# How many electrons take part in screening?

Put a positive charge into a semiconductor full of mobile electrons. They gather around it and hide its field beyond a distance called the screening length, $1/q$. What counts is how readily the electron density $n$ changes when the filling level $E_F$ shifts a little: $q^2 \propto dn/dE_F$. This derivative can be pictured as a head count.

In a thin gas of electrons everyone responds, each with a strength $1/k_BT$, and $1/q$ equals the so-called Debye length. In a crowded gas, the Pauli principle holds back electrons whose neighbouring states are already full. Let $f$ be the effective share still free to respond:

$$\frac{dn}{dE_F} = f\,\frac{n}{k_BT}, \qquad \frac{\text{screening length}}{\text{Debye length}} = \frac{1}{\sqrt f}.$$

The figure shows a model calculation for a heavily doped semiconductor with properties close to those of GaN. The density $N_c(T)$, which grows with temperature, marks roughly where crowding sets in.

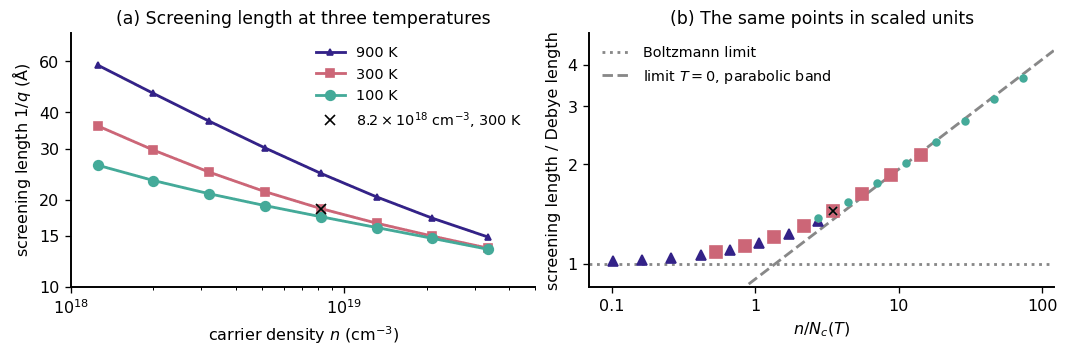

Panel (b) lets you count heads: read a height, square it, and take the inverse. Along the dotted line, $f = 1$. The last teal point, at 100 K, stands near 3.7, so $f \approx 1/3.7^2 \approx 0.07$. Only about 7% of the electrons are, in effect, at work.

Now do the same for the last salmon square. It has the same electron density, but at 300 K. Its share comes out about three times as large, because heat loosens a thicker layer of electrons around the filling level. Yet $k_BT$ is also three times as large, so each responder counts only a third as much. The two changes nearly cancel.

Panel (a) shows the result: follow the teal and salmon curves to their right-hand ends and compare their heights. In a crowded electron gas, warming recruits more responders and weakens each one in almost the same proportion, so the screening length hardly notices the temperature.

Time and hardware: the calculation behind this needed 0.06 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
